## How much light leaks under a straight mask edge, and is it missing from the lit side?

I am exposing a large glass panel through a mask held 200 µm above it, with collimated light of wavelength 405 nm. Under a long straight edge, the light doesn't stop at the geometric shadow line. I would like one number for the total light that ends up under the opaque part, per unit length of edge.

I also want to know where that light comes from. Energy conservation suggests that the clear side must lose the same amount. But the clear side has fringes, some of them brighter than the open field, so I can't tell whether it loses or gains overall. Does the balance really close, and can it be shown without numerical integration?

## Answer

Yes, it closes, and both sides can be integrated in closed form. Let $\lambda$ be the wavelength in the gap, $g$ the gap and $I_0$ the clear-field intensity. Put the opaque half of the mask at $x<0$. Then

$$
\frac{1}{I_0}\int_{-\infty}^{0} I\,dx=\int_0^\infty\left(1-\frac{I}{I_0}\right)dx=\frac{1}{2\pi}\sqrt{\frac{\lambda g}{2}} .
$$

The coefficient of $\sqrt{\lambda g}$ is 0.113. The left side is the flux in the shadow per unit edge length, divided by $I_0$, so it is a length. The middle is the net deficit on the lit side, with bright fringes counted as negative deficit.

### Premises

1. The light is a monochromatic, normally incident plane wave with time factor $e^{-i\omega t}$. The field is a scalar, $E=u(x,z)\,e^{ikz}$ with $k=2\pi/\lambda$.
2. The gap is homogeneous and lossless, nothing is reflected back from the panel, and propagation is paraxial:
$$2ik\,\frac{\partial u}{\partial z}+\frac{\partial^2u}{\partial x^2}=0 .$$
3. The mask is thin and its edge is straight and infinitely long. Directly behind it, $u=0$ for $x<0$ and $u=1$ for $x>0$.
4. The intensity is $I=I_0|u|^2$, and the panel lies at $z=g$.

The result holds under these premises.

### Step 1: the field behind the edge

The mask-plane values don't change when $x$ is stretched by a positive factor. The paraxial equation doesn't change either if $x$ is stretched by $b$ and $z$ by $b^2$. This suggests a solution that depends on one variable,

$$
u(x,z)=f(w),\qquad w=x\sqrt{\frac{2}{\lambda z}} .
$$

The derivatives are

$$
\frac{\partial u}{\partial z}=-\frac{w}{2z}f'(w),\qquad \frac{\partial^2u}{\partial x^2}=\frac{2}{\lambda z}f''(w).
$$

Insert them, with $2ik=4\pi i/\lambda$, and multiply by $\lambda z/2$:

$$
f''=i\pi w f'\quad\Longrightarrow\quad f'(w)=A\,e^{i\pi w^2/2}.
$$

As $z\to0^+$, $w$ goes to $-\infty$ behind the opaque part and to $+\infty$ behind the clear part. So the mask requires $f(-\infty)=0$ and $f(+\infty)=1$. The Fresnel integral

$$
\int_{-\infty}^{\infty}e^{i\pi t^2/2}\,dt=1+i
$$

then fixes the constant:

$$
A=\frac{1}{1+i}=\frac{1-i}{2},\qquad |A|^2=\frac12 .
$$

This is the one bounded solution that attains the mask values in the sense of distributions. To see this, take the difference of two such solutions and Fourier transform it in $x$. Each component with transverse wavenumber $q$ acquires the factor $e^{-iq^2z/(2k)}$. Since the difference vanishes at $z=0$, it vanishes at every $z$.

### Step 2: both sides in terms of one function

Define, for $s\ge0$,

$$
G(s)=\int_s^\infty e^{i\pi t^2/2}\,dt,\qquad G'(s)=-e^{i\pi s^2/2},\qquad G(0)=\frac{1+i}{2}.
$$

The integrand is even in $t$, so in the shadow, at $w=-s$, the field is $f(-s)=A\,G(s)$. On the lit side, at $w=+s$, it is $f(s)=1-A\,G(s)$. The relative intensities $J=|f|^2$ are therefore

$$
J(-s)=\tfrac12|G(s)|^2,
$$

$$
1-J(s)=\operatorname{Re}\big[(1-i)G(s)\big]-\tfrac12|G(s)|^2 .
$$

At the edge itself both expressions give $J(0)=1/4$. At $s=6/5$ on the lit side, $J=$ 1.37, which exceeds 1. So the deficit does change sign, as you suspected, and its integral has to be worked out.

On the panel the length scale is

$$
a=\sqrt{\frac{\lambda g}{2}},\qquad x=a\,w .
$$

Every integral over $x$ is thus $a$ times an integral over $w$.

### Step 3: how fast $G$ falls off

The integrals run to infinity, so the boundary terms need bounds. Write $e^{i\pi t^2/2}=\frac{1}{i\pi t}\frac{d}{dt}e^{i\pi t^2/2}$ and integrate by parts:

$$
G(s)=\frac{i}{\pi s}e^{i\pi s^2/2}+r(s),\qquad r(s)=\frac{1}{i\pi}\int_s^\infty\frac{e^{i\pi t^2/2}}{t^2}\,dt .
$$

Taking absolute values gives $|r|\le1/(\pi s)$, hence

$$
|G(s)|\le\frac{2}{\pi s}.
$$

A second integration by parts, now in $r$, gives the sharper bound

$$
|r(s)|\le\frac{1}{\pi^2}\left(\frac{1}{s^3}+\int_s^\infty\frac{3\,dt}{t^4}\right)=\frac{2}{\pi^2s^3}.
$$

Two consequences are needed below. First, $|G|^2$ is integrable and $s|G(s)|^2\to0$. Second, $s\,r(s)\to0$.

### Step 4: the light in the shadow

Let $L(W)$ be the scaled shadow flux between the edge and depth $W$:

$$
L(W)=\frac12\int_0^W|G|^2\,ds .
$$

Since $\frac{d}{ds}|G|^2=-2\operatorname{Re}\big[e^{-i\pi s^2/2}G\big]$, integration by parts gives

$$
\int_0^W|G|^2ds=W|G(W)|^2+2\operatorname{Re}\int_0^W s\,e^{-i\pi s^2/2}G(s)\,ds .
$$

In the last integral, $s\,e^{-i\pi s^2/2}$ is the derivative of $\frac{i}{\pi}e^{-i\pi s^2/2}$. Integrate by parts again:

$$
\int_0^W s\,e^{-i\pi s^2/2}G\,ds=\frac{i}{\pi}\Big[e^{-i\pi W^2/2}G(W)-G(0)\Big]+\frac{i}{\pi}\int_0^W e^{-i\pi s^2/2}e^{i\pi s^2/2}ds .
$$

The two phase factors in the final integral cancel, leaving $iW/\pi$. This grows with $W$, but it is purely imaginary and drops out of the real part. The term with $G(0)$ contributes

$$
\operatorname{Re}\left[-\frac{i}{\pi}\,\frac{1+i}{2}\right]=\frac{1}{2\pi}.
$$

Collecting terms, with $\operatorname{Re}(i\zeta)=-\operatorname{Im}\zeta$, we get a formula for any finite depth:

$$
L(W)=\frac{1}{2\pi}+\frac{W}{2}|G(W)|^2-\frac1\pi\operatorname{Im}\Big[e^{-i\pi W^2/2}G(W)\Big].
$$

By Step 3 the last two terms vanish as $W\to\infty$. The complete shadow flux is

$$
L(\infty)=\frac{1}{2\pi},\qquad \frac{1}{I_0}\int_{-\infty}^0I\,dx=\frac{a}{2\pi}=\frac{1}{2\pi}\sqrt{\frac{\lambda g}{2}} .
$$

The approach to this limit is slow. Step 3 gives $|G|^2=1/(\pi^2s^2)+O(s^{-4})$, so the flux beyond depth $W$ is

$$
L(\infty)-L(W)=\frac{1}{2\pi^2W}+O(W^{-3}).
$$

### Step 5: the deficit on the lit side

Let $D(W)$ be the scaled deficit between the edge and distance $W$ into the clear region:

$$
D(W)=\int_0^W(1-J)\,ds=\operatorname{Re}\left[(1-i)\int_0^WG\,ds\right]-L(W).
$$

The remaining integral is linear in $G$. By parts,

$$
\int_0^WG\,ds=W\,G(W)+\int_0^Ws\,e^{i\pi s^2/2}ds
=W\,G(W)-\frac{i}{\pi}e^{i\pi W^2/2}+\frac{i}{\pi}.
$$

Neither of the first two terms settles down by itself: each oscillates with an amplitude that tends to $1/\pi$. Insert the form of $G$ from Step 3, however, and the oscillations cancel:

$$
\int_0^WG\,ds=\frac{i}{\pi}+W\,r(W)\;\longrightarrow\;\frac{i}{\pi}.
$$

Since $\operatorname{Re}[(1-i)\,i/\pi]=1/\pi$, the deficit is

$$
D(\infty)=\frac1\pi-\frac{1}{2\pi}=\frac{1}{2\pi}=L(\infty).
$$

Multiplying by $a$ gives the second half of the sum rule. The net deficit is positive, despite the bright fringes, and equals the shadow flux. The two terms have a direct meaning: interference between the plane wave and the edge-diffracted field $-A\,G$ removes $1/\pi$, while the intensity of that diffracted field puts back $1/(2\pi)$. The same diffracted intensity, mirrored in the edge, is the light in the shadow.

The shadow flux $L(W)$ climbs steadily towards $1/(2\pi)$ from below, while the lit-side deficit $D(W)$ first overshoots this limit and then settles towards it in shrinking swings as dark and bright fringes are added. Both are plotted against the scaled distance $W=|x|/a$ from the edge, so the curves hold for any wavelength and gap within the premises.

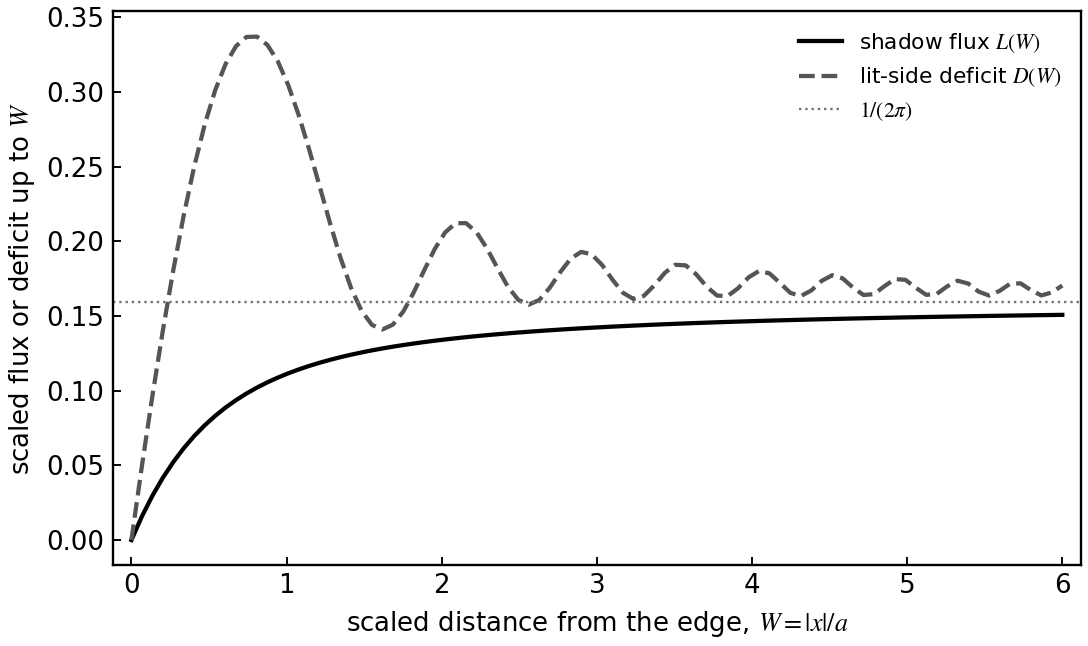

### Step 6: an independent check by following the flux

You asked where the light comes from. The paraxial equation answers this through its conservation law. Using $\partial_zu=\frac{i}{2k}\partial_x^2u$,

$$
\frac{\partial|u|^2}{\partial z}=-\frac{\partial j}{\partial x},\qquad j=\frac1k\operatorname{Im}\left(u^*\frac{\partial u}{\partial x}\right),
$$

where $j$ is the sideways flux density in units of $I_0$. On the plane $x=0$ below the edge, $u=f(0)=1/2$ and $\partial_xu=A\sqrt{2/(\lambda z)}$. Therefore

$$
j(0,z)=\frac{\lambda}{2\pi}\sqrt{\frac{2}{\lambda z}}\;\operatorname{Im}\frac{1-i}{4}=-\frac{\lambda}{8\pi}\sqrt{\frac{2}{\lambda z}} .
$$

The minus sign says that light crosses this plane from the clear side to the dark side at every height in the gap. Deep in the shadow, at $x=-X$, the bound on $G$ gives $|j|\le\lambda/(2\pi^2X)$. The flux escaping there over the whole gap thus tends to zero as $X\to\infty$. What has crossed $x=0$ must all arrive on the panel in the shadow:

$$
\int_0^g\big(-j(0,z)\big)dz=\frac{\lambda}{8\pi}\sqrt{\frac2\lambda}\;2\sqrt g=\frac{1}{2\pi}\sqrt{\frac{\lambda g}{2}} .
$$

This reproduces Step 4 without integrating the intensity pattern.

For the lit side, consider the strip $0<x<X$ and put $W=X/a$. It loses $a/(2\pi)$ through $x=0$, while its total deficit on the panel is $a\,D(W)$. The difference has to leave through the far boundary:

$$
\int_0^gj(X,z)\,dz=a\left[D(W)-\frac{1}{2\pi}\right].
$$

Step 5 shows that this tends to zero as $X\to\infty$. That is why the lit-side deficit equals the leakage across the edge plane, with no flux left to account for at infinity.

### Numbers for your panel

Take $\lambda=$ 405 nm as the wavelength in the gap and $g=$ 200 µm. The length scale is

$$a=\sqrt{\lambda g/2}=6.36\ \text{µm},$$

and the shadow flux per unit edge length and clear-field intensity is

$$\frac{a}{2\pi}=1.01\ \text{µm}.$$

So the light under the opaque side equals the light that falls on a clear strip 1.01 µm wide. The lit side is short of the same amount.

To turn this into energy, assume a clear-field dose of 100 mJ/cm² and a straight edge 1 m long. The energy delivered into the shadow is then

$$1.01\ \text{mJ}.$$

The finite-depth formula of Step 4 shows how this light is spread. For the first 10 µm of shadow, $W=d/a=$ 1.57, and this band receives 80.0 percent of the leaked light. The remaining 20.0 percent lands deeper under the mask.